# When part of the leakage ignores temperature: the retention-halving step in a stacked DRAM die

## The assumption, and where it enters

For a storage node that may lose a fixed voltage $\Delta V$ on a capacitance $C$, I take a leakage current $I$ that stays constant during the loss. The retention time is then

$$t=\frac{C\,\Delta V}{I(T)},$$

where $T$ is absolute temperature. With $C$ and $\Delta V$ independent of temperature, halving $t$ means doubling $I$. I also let every cell's current scale with temperature by the same factor, so the mean retention time scales as the retention time of one cell.

The single-path model puts all of the current into one activated path, with a prefactor $A$ and an activation energy $E_a$ that do not depend on temperature:

$$I=I_t=A\,e^{-E_a/kT},\qquad \frac{d\ln I}{dT}=\frac{E_a}{kT^2}.$$

For a step small compared with $T$, I hold the slope at its starting value. Setting the rise in $\ln I$ equal to $\ln 2$ gives

$$\delta_0=\frac{kT^2\ln 2}{E_a}.$$

At fixed $E_a$ this step grows as $T^2$.

The assumption I want to drop is that the activated path carries the whole current. It enters at the slope, where $d\ln I_t/dT$ stands in for $d\ln I/dT$. Suppose a second path runs in parallel, draining the node in the same direction with a temperature-independent current $I_a$. I measure it by the ratio

$$q=\frac{I_a}{I_t(T)},$$

taken at the temperature where the step starts. The slope becomes

$$\frac{d\ln I}{dT}=\frac{I_t}{I_t+I_a}\,\frac{E_a}{kT^2}=\frac{1}{1+q}\,\frac{E_a}{kT^2}.$$

## The first correction

Let the activated current grow by a factor $e^u$ during the step. Doubling the total requires

$$I_t e^u+I_a=2(I_t+I_a),$$

and division by $I_t$ leaves

$$e^u=2+q,\qquad u=\ln(2+q).$$

The activated path has to double itself and also supply the increase that the other path does not deliver. For a small step, $u=E_a\,\delta/(kT^2)$, so

$$\delta=\frac{kT^2}{E_a}\ln(2+q).$$

Expanding to first order in $q$,

$$\boxed{\;\delta\simeq\frac{kT^2}{E_a}\left(\ln 2+\frac q2\right)=\delta_0\left(1+\frac{q}{2\ln 2}\right)\;}$$

The inequalities $z-z^2/2\le\ln(1+z)\le z$ for $z\ge0$, with $z=q/2$, bound the error. The first-order step is too large by at most $\delta_0\,q^2/(8\ln 2)$.

My first attempt was to insert the starting slope and write $\delta_0(1+q)$. That gives the wrong coefficient, because $q$ changes during the step. Let $\ell$ be the rise in $\ln I$ so far. From the slope,

$$u=\int_0^{\ln 2}\bigl[1+q(\ell)\bigr]\,d\ell .$$

To first order $q(\ell)=q\,e^{-\ell}$, and the integral of this term is $q/2$. The coefficient of $q$ in the relative correction is therefore $1/(2\ln2)=$ 0.721, not 1. Holding the slope fixed is consistent for a single path and a small step. With two paths, the current ratio changes by a factor of order one however small the step is compared with $T$.

## Keeping the curvature of $1/T$

I need to know whether the small-step approximation disturbs this correction. Without it, the final temperature $T'$ obeys

$$\frac1{T'}=\frac1T-\frac{ku}{E_a}.$$

With $\theta=kT/E_a$ and $\theta u<1$, the finite step is

$$\Delta T=T'-T=\frac{T\,\theta u}{1-\theta u}.$$

Its logarithmic derivative with respect to $u$ is $1/[u(1-\theta u)]$. Since $u$ rises by $q/2$ from $\ln 2$, the relative first correction becomes

$$\frac{q}{2\ln 2\,(1-\theta\ln 2)}.$$

The curvature thus multiplies the relative correction by $1/(1-\theta\ln2)$ and keeps its sign.

## What happens to the $T^2$ growth

The ratio $q$ itself depends on temperature. Because $I_a$ is constant and $I_t$ is activated,

$$\frac{d\ln q}{d\ln T}=-\frac{E_a}{kT}.$$

Differentiating the small-step result gives the local growth exponent

$$n=\frac{d\ln\delta}{d\ln T}=2-\frac{E_a}{kT}\,\frac{q}{(2+q)\ln(2+q)}\simeq 2-\frac{E_a}{kT}\,\frac{q}{2\ln 2}.$$

To first order in $q$, the exponent is lowered by the relative correction to the step multiplied by $E_a/kT$. A small change in the step can therefore accompany a large change in its growth.

The exponent even reaches zero. To first order this happens at $q=4\ln2\;kT/E_a$. In the full expression, the function $q/[(2+q)\ln(2+q)]$ rises with $q$ as long as $2\ln(2+q)>q$, which holds throughout $0\le q\le1$. When $T$ rises, both $q$ and $E_a/kT$ fall, so $n$ rises. Within this range of $q$, a zero of $n$ is therefore a minimum of the step: below that temperature the step shrinks on heating, and above it the step grows.

## Size in the stack

The lower die runs 15 K hotter than the die above it. For a model of this stack I assume:

- an upper-die temperature of 350 K;
- an activation energy $E_a$ of 0.6 eV;
- a current ratio $q$ of 0.1 at the upper die;
- a mean retention time of 200 ms at the upper die;
- identical cells in both dies.

All values below belong to this model. Between the dies the activated current grows by $e^y$, with

$$y=\frac{E_a}{k}\left(\frac1{T_u}-\frac1{T_h}\right),$$

where $T_u$ and $T_h$ are the upper and lower die temperatures. The ratio at the lower die is $q_h=q\,e^{-y}$. Each halving step in the table starts from the temperature of its own die.

| Quantity | Upper die | Lower die |
|---|---:|---:|
| Temperature (K) | 350 | 365 |
| Current ratio | 0.1 | 0.0442 |
| Single-path step $\delta_0$ (K) | 12.20 | 13.26 |
| Step with first correction (K) | 13.07 | 13.69 |
| Step from $\ln(2+q)$ (K) | 13.05 | 13.68 |
| Growth exponent $n$ | 0.723 | 1.42 |

At the upper die the first correction lengthens the step by 7.21 %, or 0.880 K. The starting-slope shortcut would have claimed 10 %. At the lower die the correction is 3.18 %, smaller because the activated path has gained on the constant one.

With the curvature of $1/T$ included, the upper-die step is 12.64 K for one path and 13.56 K for two. Both are shorter than the temperature difference in the stack, so both models put the lower die's retention below half of the upper die's.

The growth shows the larger effect. From the upper to the lower die, the $T^2$ law lengthens the step by 8.76 %. The two-path step lengthens by 4.80 %. The step has its minimum at 342 K, below the temperature of the upper die, so both dies lie on the side where it grows.

The halving step $\delta$, in the small-step approximation, is plotted against the starting temperature $T$, with $E_a$ held at 0.6 eV and the constant current $I_a$ fixed by $q=$ 0.1 at 350 K. The single-path step rises throughout, while the two-path step first falls, passes its minimum just below the upper-die temperature, and then approaches the single-path curve from above. The first correction stays close to the full two-path expression at both dies and separates from it towards the cold end, where $q$ is larger.

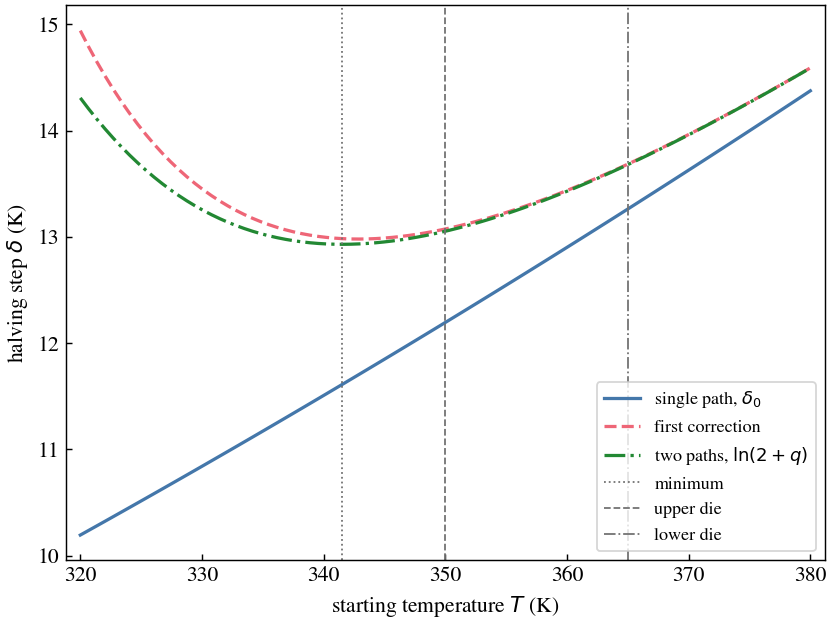

## Retention of the hotter die

The ratio of the total currents follows directly:

$$\frac{t_u}{t_h}=\frac{e^y+q}{1+q}.$$

Here $t_u$ and $t_h$ are the upper and lower retention times. If I keep $t_u$ fixed while introducing the second path, the first correction is

$$t_h\simeq t_u e^{-y}\left[1+q\,(1-e^{-y})\right].$$

The single-path value is 88.3 ms. The first correction raises it to 93.2 ms, and the full two-path expression gives 93.0 ms. The constant path reduces the penalty for running hotter, since it contributes to the leakage at the upper die but does not increase on the way down.

## What a fitted activation energy hides

Suppose I knew the two retention times and forced them into a single-path law. The apparent activation energy would be

$$E_{\rm app}=E_a\,\frac{\ln(t_u/t_h)}{y},$$

which is 0.562 eV in this model. Inserted into $kT^2\ln2/E_{\rm app}$, it gives an upper-die step of 13.03 K, against 13.05 K from the two-path expression. At the lower die it gives 14.17 K against 13.68 K. The fit absorbs most of the correction at the upper die, but it carries the $T^2$ growth to the lower die, where its error is larger.

## If the second path is weakly activated

A constant current is one case of a more general second path. Let that path have activation energy $E_b=bE_a$, and keep $q$ as the current ratio at the start of the step. The doubling condition becomes

$$e^u+q\,e^{bu}=2(1+q).$$

I put $u=\ln2+\varepsilon$ and keep first order in $q$ and $\varepsilon$. This gives $2\varepsilon+2^b q=2q$, hence

$$\delta\simeq\frac{kT^2}{E_a}\left[\ln2+q\left(1-2^{\,b-1}\right)\right].$$

At $b=0$ the earlier $q/2$ returns. At $b=1$ the correction vanishes, because two paths with equal activation energies scale as one. For $b>1$ it changes sign and the step becomes shorter.

With an assumed $E_b$ of 0.3 eV and the same ratio at the upper die, the first correction is 4.23 %, compared with 7.21 % for the constant path. What lengthens the halving step is thus a parallel current that rises less steeply than the activated one, and the correction is largest, among $0\le b\le1$, when that current does not rise at all.